Dear colleague,

Silicon that leaves the floor of a gate etch can return from the plasma and build a film on the gate sidewall. The film shields the silicon beneath it, so the gate foot spreads as the floor descends. Deposition and etching then both scale with the etch rate, and the taper angle, which is set by their ratio, does not depend on that rate. Below I derive this for an HBr/O$_2$ etch in which the returning material comes from SiBr$_4$.

## Conventions and premises

The taper angle $\theta$ is measured from the vertical, on the silicon after the film has been stripped. It is positive when the gate is wider at its base. The symbol $n_{\rm Si}$ is the number of silicon atoms per volume of the etched solid, and $n_{\rm film}$ is the number of silicon atoms per volume of the film. Bromine and oxygen in the film enter through $n_{\rm film}$.

1. **Gas.** Each silicon atom removed becomes one gas-phase carrier with one silicon atom. The carriers fill the reactor volume $V$ with a uniform density $n$. Their velocities are isotropic and Maxwellian at temperature $T_g$. SiBr$_4$ and its fragments are all given the mass $m$ of SiBr$_4$.
2. **Floor.** Silicon of open area $A$ recedes at the constant net rate $R$, a length per time. Carriers that land on the floor go back to the gas. The area $A$ is held fixed.
3. **Loss.** A carrier is lost from the gas with probability $dt/\tau$ in a time $dt$. The constant lifetime $\tau$ includes pumping and deposition on all surfaces.
4. **Feature.** The gate is a long, isolated line with a vertical mask edge. No other wall faces it, and the floor beside it is flat. Carriers cross the neighbourhood of the line without collisions.
5. **Sticking.** A carrier that reaches the sidewall straight from the plasma sticks with the constant probability $s$, on mask and film alike. A carrier that comes from the floor, freshly etched or returned, does not stick.
6. **Ions.** Ions travel vertically and are needed to etch silicon. The film stops them. Nothing removes film from a vertical wall.

At $t=0$ the etch starts with no carriers in the gas and no film on the mask.

## Step 1: how much product is in the gas

In a time $dt$ the floor loses a volume $AR\,dt$, which holds $ARn_{\rm Si}\,dt$ silicon atoms. By premise 1 this is also the number of carriers released. The reactor contains $Vn$ carriers, of which $Vn\,dt/\tau$ are lost. The balance is therefore

$$V\frac{dn}{dt}=A R\,n_{\rm Si}-\frac{Vn}{\tau}.$$

This is a linear equation with constant coefficients. Setting the derivative to zero gives the steady density

$$n_\infty=\frac{\tau A R\,n_{\rm Si}}{V}.$$

The difference $n-n_\infty$ obeys $d(n-n_\infty)/dt=-(n-n_\infty)/\tau$ and therefore decays exponentially. With $n(0)=0$,

$$n(t)=n_\infty\left(1-e^{-t/\tau}\right).$$

The density is proportional to $R$ at every moment, because the source is proportional to $R$ and the loss is linear in $n$. I use the steady value first and return to the start-up later.

## Step 2: how much product strikes the sidewall

Let $v$ be the mean speed of the carriers. For a Maxwellian gas, averaging the speed over the distribution gives

$$v=\int_0^\infty 4\pi u^3\left(\frac{m}{2\pi k_BT_g}\right)^{3/2}e^{-mu^2/(2k_BT_g)}\,du=\sqrt{\frac{8k_BT_g}{\pi m}} .$$

The factor 1/4 below belongs to this definition of the thermal speed.

Consider first a horizontal surface open to the gas. Let $\alpha$ be the angle between the vertical and the direction from which a carrier arrives, and let $\varphi$ be the azimuth. In an isotropic gas a fraction $\sin\alpha\,d\alpha\,d\varphi/(4\pi)$ of the carriers moves along a given small cone of directions. The velocity component toward the surface is the speed times $\cos\alpha$. The flux is

$$\Gamma_0=\frac{nv}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\!\cos\alpha\,\sin\alpha\,d\alpha=\frac{nv}{4}.$$

Now take a vertical wall whose outward normal lies at $\varphi=0$. The velocity component toward the wall is the speed times $\sin\alpha\cos\varphi$. Carriers from the plasma come from above the horizontal, so $\alpha$ runs from $0$ to $\pi/2$. They must also come from the outer side of the wall, so $\varphi$ runs from $-\pi/2$ to $\pi/2$. This gives

$$\Gamma_w=\frac{nv}{4\pi}\int_{-\pi/2}^{\pi/2}\!\cos\varphi\,d\varphi\int_0^{\pi/2}\!\sin^2\alpha\,d\alpha=\frac{nv}{4\pi}\cdot 2\cdot\frac{\pi}{4}=\frac{nv}{8}.$$

I define the view factor $g$ as the ratio of the direct plasma flux on the wall to the flux on the open horizontal surface:

$$\Gamma_w=g\,\frac{nv}{4},\qquad g=\frac12\ \text{for the isolated line}.$$

The lower half of what the wall sees is floor, and premise 5 assigns no sticking to carriers from there. The integral contains no height, so $g$ is the same at every point of the wall. I keep the letter $g$ in the formulas to show where the geometry enters.

## Step 3: how fast the film grows

Of the carriers that strike the wall, a fraction $s$ stays. Each adds one silicon atom, and a film of unit area and thickness $\delta$ holds $n_{\rm film}\delta$ silicon atoms. The thickness therefore grows at the rate

$$D=\frac{s\,\Gamma_w}{n_{\rm film}}=\frac{g s v\,n}{4\,n_{\rm film}}.$$

Inserting the steady density from Step 1 gives

$$D=\frac{g s v\,\tau A\,n_{\rm Si}}{4\,n_{\rm film}V}\,R .$$

The film rate is a constant multiple of the etch rate. I call this multiple $K$:

$$D=KR,\qquad K=\frac{g s v\,\tau A\,n_{\rm Si}}{4\,n_{\rm film}V} .$$

It is a pure number, since $v\tau$ is a length, $A/V$ is an inverse length, and the two densities have the same unit.

## Step 4: from film growth to taper

Let $x$ be the horizontal distance from the original mask edge, positive toward the open floor, and let $z$ be the depth below the original silicon surface. At $t=0$ the wall is the vertical mask edge at $x=0$.

The film grows along the normal of its surface. On a vertical wall this normal is horizontal, and $D$ is the same at every height. The film face therefore stays vertical as it advances and lies at

$$X(t)=Dt .$$

Vertical ions have no velocity component into this face, so it shadows no floor beyond $X(t)$. The floor at $x>X(t)$ keeps descending and lies at depth

$$Z(t)=Rt .$$

At the moment when the film face reaches a position $x$, the silicon there loses its ion supply. Its surface stays at the depth it has just reached. That moment is $t=x/D$, and the depth is $z=Rx/D$. The buried silicon surface is thus the straight line

$$x=\frac{D}{R}\,z .$$

Its angle from the vertical has the tangent $dx/dz$, so

$$\boxed{\tan\theta=\frac{D}{R}=\frac{g s v\,\tau A\,n_{\rm Si}}{4\,n_{\rm film}V}}$$

The rate $R$ has cancelled. The tangent appears, rather than the sine, because the growing face is vertical while the silicon surface under it is inclined.

The amount of film confirms this geometry. Per unit length of gate, and counting the part below the original silicon surface, film is added at the rate $D$ times the wall height $Rt$. Up to time $t$ this gives the cross-section

$$\int_0^t D\,Rt'\,dt'=\frac{DRt^2}{2}.$$

The region between the inclined silicon and the vertical film face is a triangle of width $Dt$ and height $Rt$. Its area is the same $DRt^2/2$. The film deposited fills the space that the geometry requires.

For an etch of depth $h$ the foot ends at $x=Kh$, whatever the rate. A slower etch lasts longer, but the film grows more slowly in the same proportion. The film left on the silicon has the horizontal thickness $K(h-z)$: it is $Kh$ at the top and zero at the foot.

## Step 5: what the start-up changes

The density needs a time of order $\tau$ to build up. With $n(t)$ from Step 1 the film rate becomes $KR(1-e^{-t/\tau})$. It is still uniform along the wall, so the face still remains vertical. Integration gives

$$X(t)=KR\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

An etch to depth $h$ takes the time $h/R$. Dividing $X(h/R)$ by $h$ gives the mean taper from top to foot:

$$\overline{\tan\theta}=K\left[1-\frac{R\tau}{h}\left(1-e^{-h/(R\tau)}\right)\right].$$

The start-up thus brings in the rate through $R\tau/h$, the ratio of the lifetime to the etch time. When this ratio tends to zero, the mean taper tends to $K$. The silicon near the top, etched before the product has accumulated, is the steepest part of the wall.

## Step 6: what the lifetime hides

Suppose that the chamber walls, of area $S_w$, capture carriers with sticking probability $s_w$, and that all other losses give a lifetime $\tau_0$. Each unit of wall area receives $nv/4$, so the wall loss per carrier is $(s_wv/4)(S_w/V)$. Independent loss rates add:

$$\frac1\tau=\frac1{\tau_0}+\frac{s_w v}{4}\,\frac{S_w}{V}.$$

Substitution into the boxed result gives

$$\tan\theta=g\,\frac{s}{s_w}\,\frac{A}{S_w}\,\frac{n_{\rm Si}}{n_{\rm film}}\;\frac{1}{1+\dfrac{4}{s_w v\tau_0}\,\dfrac{V}{S_w}} .$$

The last factor is below one and tends to one when $\tau_0$ grows without limit. In that limit the thermal speed and the reactor volume drop out. The taper is then governed by the competition between the gate sidewall and the chamber wall for the same silicon.

This form also shows what a change of chamber-wall condition does. If $s_w$ rises while the other parameters stay fixed, $\tau$ falls and the gate becomes steeper.

## Step 7: how to recognise a departure from the premises

Three changes of premise can be followed with the same algebra.

**Lifetime or sticking that varies with rate.** Take the logarithm of $K$ and differentiate with the other factors fixed:

$$\frac{d\ln\tan\theta}{d\ln R}=\frac{d\ln s}{d\ln R}+\frac{d\ln\tau}{d\ln R}.$$

The taper is independent of rate when the right-hand side vanishes. Constant $s$ and constant $\tau$ are sufficient for this. If you raise the rate through a knob that also changes the oxygen supply or the pumping, and the premises hold at each setting, the boxed formula gives the steady taper for each setting with the values of all its parameters that belong to that setting.

**A wall process that does not scale with rate.** Let an additional process change the film thickness uniformly at a constant rate $B$. It is positive for deposition from a source other than etch products and negative for removal. As long as $KR+B$ is positive, the film face advances at $KR+B$, and Step 4 gives

$$\tan\theta=K+\frac{B}{R}.$$

Two tapers $\theta_1$ and $\theta_2$, obtained at rates $R_1$ and $R_2$ with $K$ and $B$ unchanged, separate the two contributions. Multiplying each equation by its rate and subtracting eliminates $B$:

$$K=\frac{R_2\tan\theta_2-R_1\tan\theta_1}{R_2-R_1}.$$

Subtracting the equations directly eliminates $K$:

$$B=\frac{R_1R_2\,(\tan\theta_1-\tan\theta_2)}{R_2-R_1}.$$

A taper that falls with increasing rate then means $B>0$, and one that rises means $B<0$.

**Fresh product that sticks on its way out.** Let freshly etched molecules, and these alone among the carriers from the floor, stick to the sidewall with probability $s_0$. Let them leave the floor with a cosine distribution, which sends the flux $(Rn_{\rm Si}/\pi)\cos\alpha'$ per solid angle from each unit of floor area, with $\alpha'$ measured from the floor normal. The wall then receives $Rn_{\rm Si}/\pi$ per solid angle and per unit area normal to the direction of flight. Integration over the lower half of its view gives

$$\frac{Rn_{\rm Si}}{\pi}\int_{-\pi/2}^{\pi/2}\!\cos\varphi\,d\varphi\int_{\pi/2}^{\pi}\!\sin^2\alpha\,d\alpha=\frac{Rn_{\rm Si}}{2},$$

for a silicon floor that extends far from the line. The taper gains the term

$$\Delta\tan\theta=\frac{s_0}{2}\,\frac{n_{\rm Si}}{n_{\rm film}} .$$

This term too is independent of $R$. It contains neither $\tau$ nor $A/V$, so a change of loading or residence time leaves it unchanged while altering $K$. Premise 5 sets $s_0=0$.

## Numerical illustration: a gate etch in HBr/O$_2$

Take a model reactor of volume 0.03 m³ with an open silicon area of 0.056 m². The gate is 100 nm high, and the carrier mass is 347.7 amu, that of SiBr$_4$. The remaining parameters are assumed:

- gas temperature $T_g$ = 500 K,
- carrier lifetime $\tau$ = 0.2 s,
- sticking probability $s$ = 0.002,
- silicon density of the etched solid $n_{\rm Si}$ = 5 × 10²² cm⁻³,
- silicon density of the film $n_{\rm film}$ = 1.5 × 10²² cm⁻³.

The mean speed is $v$ = 174 m/s. With $g=1/2$ the boxed result gives

$\tan\theta$ = 0.0543, or $\theta$ = 3.11°.

The cancellation can be followed at two etch rates, with steady densities throughout:

| Quantity | Slow etch | Fast etch |
|---|---:|---:|
| Etch rate $R$ (nm/s) | 1 | 2 |
| Carrier density $n_\infty$ (cm⁻³) | 1.87 × 10¹³ | 3.73 × 10¹³ |
| Film rate $D$ (nm/s) | 0.0543 | 0.109 |
| Etch time $h/R$ (s) | 100 | 50 |
| Foot displacement $Dh/R$ (nm) | 5.43 | 5.43 |
| $\tan\theta$ | 0.0543 | 0.0543 |

Doubling the rate doubles the density and the film rate and halves the etch time. The foot displacement and the taper stay the same.

The etch rate $R$ is varied in the plot of the steady taper $\tan\theta=K+B/R$ from Step 7, with $K$ held at 0.0543 and the additional wall rate $B$ at zero or at ±0.0271 nm/s. Without the additional process the taper is the same at every rate. With it, the taper falls with increasing rate for $B>0$ and rises for $B<0$, and both curves approach the level line.

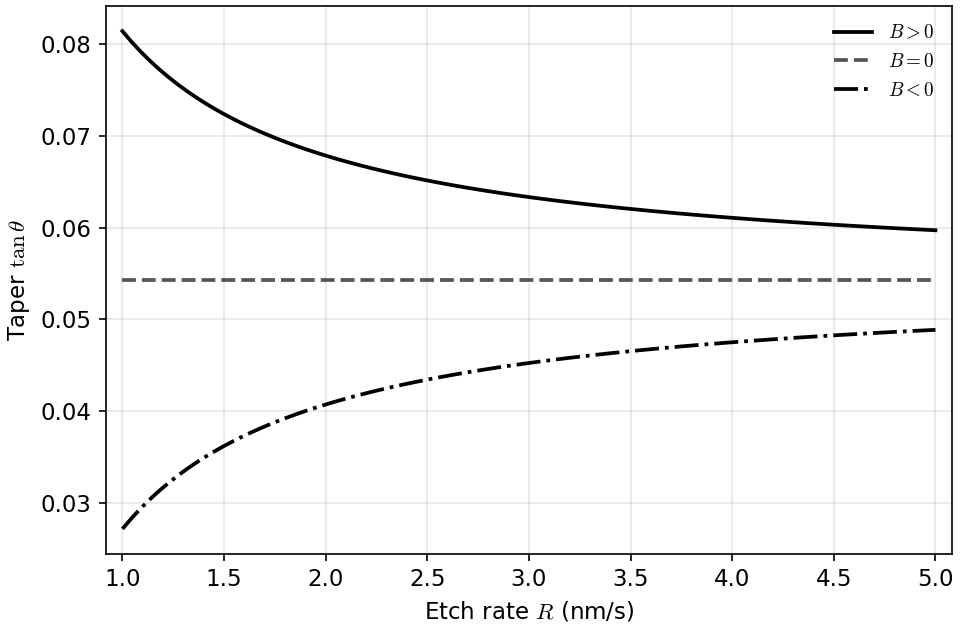

The start-up formula of Step 5 gives mean values of $\tan\theta$ equal to 0.05418 for the slow etch and 0.05407 for the fast one, compared with 0.05429 in the steady limit. They lie below the steady value by 0.20 and 0.40 percent.

Premise 2 held the open area fixed. For a total gate edge length of 5000 m, the advancing feet cover 0.048 percent of the open area by the end of the etch. The source of carriers would fall by the same percentage, which is below one percent in this model.